Dear colleague,

A vacancy that wanders along a channel and releases each dipole it reaches produces a stretched-exponential polarisation decay, and the exponent follows from the way the vacancy moves. Below I derive the decay for ordinary diffusion in one and three dimensions, then for vacancies with long-tailed waiting times, and finally put numbers to a model channel of the hollandite type.

## 1. Premises

1. Each dipole is fixed in place and keeps its orientation until a mobile defect arrives. Every arrival redraws the orientation at random, with zero mean and without memory of the earlier one. Dipoles do not interact.
2. Defects have mean density $n$ (per length in one dimension, per volume in three). They start at independent, uniformly distributed positions, none of them on the dipole, and move independently of one another and of the dipole's orientation.
3. The host is unbounded and uniform.

Let $p(t)$ be the dipole component along the measuring field and $\Phi(t)=\langle p(0)p(t)\rangle/\langle p^2\rangle$ the normalised relaxation function. If no defect has arrived by time $t$, then $p(t)=p(0)$. If one has arrived, the average of $p(0)p(t)$ is zero by premise 1. Therefore

$$\Phi(t)=\text{probability that no defect has arrived by time } t .$$

## 2. From one defect to many

Let $q(\mathbf r,t)$ be the probability that a defect starting at $\mathbf r$ reaches the dipole by time $t$. Place $N=n\Omega$ defects in a large region of volume $\Omega$ around the dipole. One defect, averaged over its starting point, has arrived with probability $V_\Omega(t)/\Omega$, where $V_\Omega$ is the integral of $q$ over the region. The defects are independent, so the probabilities of non-arrival multiply:

$$\Phi(t)=\lim_{\Omega\to\infty}\left(1-\frac{V_\Omega(t)}{\Omega}\right)^{n\Omega}=e^{-nV(t)},\qquad V(t)=\int q(\mathbf r,t)\,d\mathbf r. \tag{1}$$

The integral runs over all allowed starting points. In one dimension "volume" means length, and I write $L(t)$ for $V(t)$.

$V(t)$ is the mean swept volume. To see this, shift the origin to the defect's starting point. Then $q$ is the probability that the dipole's position, relative to that start, is covered by the capture region carried along by the defect. Integrating this probability over all relative positions outside the initial capture region gives the mean volume newly covered by time $t$.

## 3. Ordinary diffusion in one dimension

Let the defects be Brownian with diffusion coefficient $D$, so that a displacement $\xi$ during a short time $\delta$ has $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=2D\delta$. Put the dipole at $x=0$ and take $x>0$. Splitting off the first interval $\delta$ gives $q(x,t+\delta)=\langle q(x+\xi,t)\rangle$ to first order in $\delta$. Expanding both sides,

$$\frac{\partial q}{\partial t}=D\frac{\partial^2 q}{\partial x^2},\qquad q(0,t)=1,\qquad q(x,0)=0 .$$

The bounded solution is

$$q(x,t)=\operatorname{erfc}\!\left(\frac{x}{\sqrt{4Dt}}\right).$$

Defects come from both sides. With $u=x/\sqrt{4Dt}$, and with $\int_0^\infty\operatorname{erfc}u\,du=1/\sqrt\pi$ from integration by parts,

$$L(t)=2\sqrt{4Dt}\int_0^\infty\operatorname{erfc}u\,du=4\sqrt{\frac{Dt}{\pi}} .$$

Equation (1) then gives

$$\boxed{\Phi(t)=\exp\!\left(-4n\sqrt{\frac{Dt}{\pi}}\right)=\exp\!\left[-\left(\frac{t}{\tau_1}\right)^{1/2}\right],\qquad \tau_1=\frac{\pi}{16\,n^2D}} \tag{2}$$

The exponent 1/2 arises because the swept length grows as the square root of time.

## 4. Ordinary diffusion in three dimensions

Now let the dipole relax when a defect first comes within a distance $R$ of it, with all defects initially outside that sphere. The argument of Section 3 gives the diffusion equation for $q(r,t)$ in the region $r>R$:

$$\frac{\partial q}{\partial t}=D\left(\frac{\partial^2q}{\partial r^2}+\frac2r\frac{\partial q}{\partial r}\right),\qquad q(R,t)=1,\qquad q(r,0)=0,$$

with $q\to0$ as $r\to\infty$ at fixed $t$. The product $w=rq$ obeys $\partial w/\partial t=D\,\partial^2w/\partial r^2$ with $w(R,t)=R$. This is the one-dimensional problem again, shifted by $R$ and multiplied by $R$:

$$q(r,t)=\frac Rr\operatorname{erfc}\!\left(\frac{r-R}{\sqrt{4Dt}}\right).$$

Set $\ell=\sqrt{4Dt}$ and $r=R+\ell u$. Integration by parts also gives $\int_0^\infty u\operatorname{erfc}u\,du=1/4$, so

$$V(t)=4\pi R\,\ell\int_0^\infty(R+\ell u)\operatorname{erfc}u\,du
=4\pi R\left(\frac{R\ell}{\sqrt\pi}+\frac{\ell^2}{4}\right).$$

Inserting $\ell$ and taking out the factor $4\pi DRt$,

$$\boxed{\Phi(t)=\exp\!\left[-4\pi DRn\,t\left(1+\frac{2R}{\sqrt{\pi Dt}}\right)\right]} \tag{3}$$

For $\sqrt{\pi Dt}\gg2R$ the bracket tends to 1 and the exponent grows linearly in time. The long-time law in three dimensions is thus a simple exponential, in contrast to the channel.

## 5. Defects that wait

Suppose next that a defect sits on a lattice site for a random time, then jumps to a nearest neighbour, all neighbours being equally likely. I add these premises:

4. Successive waits are independent of one another and of the path, and each defect begins a fresh wait at $t=0$.
5. The probability density $\psi(t)$ of a wait has the tail
$$\psi(t)\sim\frac{a}{\Gamma(1-a)}\frac{\tau^a}{t^{1+a}},\qquad 0<a<1 .$$
6. The lattice is a chain of spacing $b$ in one dimension and simple cubic in three. The dipole occupies one site and relaxes when a defect jumps onto it. Several defects may share a site, and they pass through one another.

The prefactor in premise 5 defines the time scale $\tau$. The mean wait is infinite, because $t\psi(t)$ falls as $t^{-a}$.

**Laplace transform of the waits.** The probability that a wait exceeds $t$ is the integral of the tail, $\Psi(t)\sim(t/\tau)^{-a}/\Gamma(1-a)$. Writing $\hat\psi(s)=\int_0^\infty e^{-st}\psi(t)\,dt$ and integrating by parts, we find for small $s$

$$1-\hat\psi(s)=s\int_0^\infty e^{-st}\,\Psi(t)\,dt\sim(s\tau)^a . \tag{4}$$

**Counting jumps.** Let $P_N(\mathbf r)$ be the probability that $N$ jumps carry a defect from $\mathbf r$ to the dipole's site $\mathbf 0$, and $F_N(\mathbf r)$ the probability that it arrives there for the first time at jump $N$. Define $G(\mathbf r;z)=\sum_NP_N(\mathbf r)z^N$ and $F(\mathbf r;z)=\sum_NF_N(\mathbf r)z^N$ for $0<z<1$. A defect found at $\mathbf 0$ after $N$ jumps came there first at some jump $k\le N$ and returned after the remaining $N-k$ jumps. For $\mathbf r\neq\mathbf 0$,

$$P_N(\mathbf r)=\sum_{k=1}^{N}F_k(\mathbf r)P_{N-k}(\mathbf 0)
\quad\Rightarrow\quad F(\mathbf r;z)=\frac{G(\mathbf r;z)}{G(\mathbf 0;z)} .$$

The jumps are symmetric, so $\sum_{\mathbf r}P_N(\mathbf r)=1$ and $\sum_{\mathbf r}G(\mathbf r;z)=1/(1-z)$. Removing the term $\mathbf r=\mathbf 0$,

$$\sum_{\mathbf r\ne\mathbf 0}F(\mathbf r;z)=\frac{1}{(1-z)\,G(\mathbf 0;z)}-1 . \tag{5}$$

**Restoring time.** The moment of the $k$-th jump is a sum of $k$ independent waits, so its density has the Laplace transform $\hat\psi^k$. The density of the first-arrival time therefore has the transform $F(\mathbf r;\hat\psi)$, and its time integral $q(\mathbf r,t)$ has the transform $F(\mathbf r;\hat\psi)/s$. Let $c$ be the mean number of defects per site and $S(t)=\sum_{\mathbf r\ne\mathbf 0}q(\mathbf r,t)$ the mean number of newly visited sites. The argument of Section 2, with sites in place of volume, gives

$$\Phi(t)=e^{-cS(t)},\qquad \hat S(s)=\frac1s\left[\frac{1}{(1-\hat\psi)\,G(\mathbf 0;\hat\psi)}-1\right]. \tag{6}$$

**One dimension.** A return needs equal numbers of jumps to the left and right, so

$$G(0;z)=\sum_{k=0}^\infty\binom{2k}{k}\left(\frac z2\right)^{2k}=\frac1{\sqrt{1-z^2}} .$$

Equations (4) and (6) give for small $s$

$$\hat S(s)=\frac1s\left[\sqrt{\frac{1+\hat\psi}{1-\hat\psi}}-1\right]\sim\frac{\sqrt2}{s\,(s\tau)^{a/2}} .$$

$S(t)$ cannot decrease, since each $q$ is a cumulative probability. This monotonicity allows Karamata's Tauberian theorem to turn the small-$s$ form into the long-time form. Since $t^p/\Gamma(1+p)$ has the transform $s^{-1-p}$,

$$S(t)\sim\frac{\sqrt2}{\Gamma(1+a/2)}\left(\frac t\tau\right)^{a/2}. \tag{7}$$

With $c=nb$, the long-time relaxation law is

$$\boxed{\ln\Phi(t)\sim-\left(\frac t{\tau_a}\right)^{a/2},\qquad
\tau_a=\tau\left[\frac{\Gamma(1+a/2)}{\sqrt2\,c}\right]^{2/a}} \tag{8}$$

As $c\to0$ the ratio $\tau_a/\tau$ grows without bound. At any fixed $t/\tau_a>0$ the time $t$ then lies ever deeper in the asymptotic region of (7), and $\Phi$ itself tends to the stretched exponential with exponent $a/2$.

The prefactor can be checked against Section 3. If the waits have a finite mean $\tau$, then $1-\hat\psi\sim s\tau$, and the same steps give (7) with $a=1$. Since $\Gamma(3/2)=\sqrt\pi/2$ and $D=b^2/(2\tau)$, the swept length $bS(t)$ becomes $4\sqrt{Dt/\pi}$, as before.

**Three dimensions.** Here the return sum stays finite as $z\to1$. In Fourier form,

$$G(\mathbf 0;z)=\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\frac{d^3k}{(2\pi)^3}\,\frac1{1-z\lambda(\mathbf k)},\qquad \lambda=\frac{\cos k_x+\cos k_y+\cos k_z}{3} .$$

On $|\theta|\le\pi$ one has $1-\cos\theta\ge2\theta^2/\pi^2$, hence $1-\lambda\ge2k^2/(3\pi^2)$. The integrand is at most $1+1/(1-\lambda)$, which is integrable because the volume element supplies a factor $k^2$. Therefore $G(\mathbf 0;z)$ tends to a finite number $g$, and (6) becomes $\hat S\sim1/[g\,s\,(s\tau)^a]$. The Tauberian theorem gives

$$\boxed{\ln\Phi(t)\sim-\frac{c}{g\,\Gamma(1+a)}\left(\frac t\tau\right)^a} \tag{9}$$

The stretched exponents are thus $a/2$ in a channel and $a$ in a three-dimensional lattice. Repeated returns to sites already visited cost the channel the additional factor 1/2.

## 6. A model hollandite-type channel

Take vacancies in a straight channel, with a reorientable dipole at one of its sites. All parameters are assumed values of a model: site spacing $b=$ 0.3 nm, mean number of vacancies per site $c=$ 0.01, and time scale $\tau=$ 1 ns. The vacancy density is $n=c/b=$ 0.0333 nm⁻¹. I compare two kinds of wait.

**Finite mean wait.** Let $\tau$ be the mean wait. Then $D=b^2/(2\tau)=$ 4.50 × 10⁻⁷ cm²/s, and (2) gives

$\tau_1=$ 3930 ns, with stretched exponent 1/2.

**Long-tailed wait.** Let $\tau$ be the scale in premise 5, with an assumed tail exponent $a=$ 0.6. Then (8) gives

$\tau_a=$ 1.02 × 10⁶ ns, with stretched exponent $a/2=$ 0.300.

The leading long-time laws yield the following values of $\Phi$:

| $t$ (ns) | finite mean wait | long-tailed wait |
|---|---|---|
| 1000 | 0.604 | 0.882 |
| 10000 | 0.203 | 0.779 |
| 100000 | 0.00643 | 0.608 |

In both cases $\Phi$ reaches $1/e$ when the mean swept length equals $1/n=$ 30.0 nm. The long-tailed vacancies need 260 times as long to sweep it.

$\Phi(t)$ from the leading long-time laws is plotted against time on a logarithmic axis, with $b=$ 0.3 nm, $c=$ 0.01 and $\tau=$ 1 ns for both kinds of wait, and $a=$ 0.6 for the long-tailed one. The long-tailed decay crosses the level $1/e$ much later, and it is spread over more decades of time.

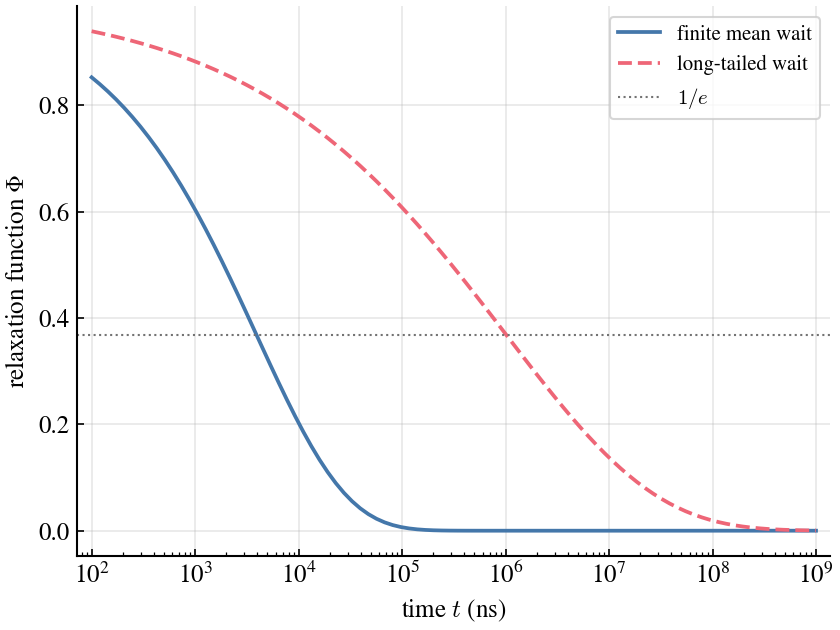

The two cases also respond differently to vacancy content. Since $\tau_1\propto c^{-2}$ and $\tau_a\propto c^{-2/a}$ at fixed $b$ and $\tau$, halving $c$ lengthens the relaxation time by a factor of 4 in the first case and by a factor of 10.1 in the second. Within this model, a series of samples differing in vacancy content alone therefore gives $a$ from the relaxation times, and the shape of each decay gives it a second time through the exponent $a/2$.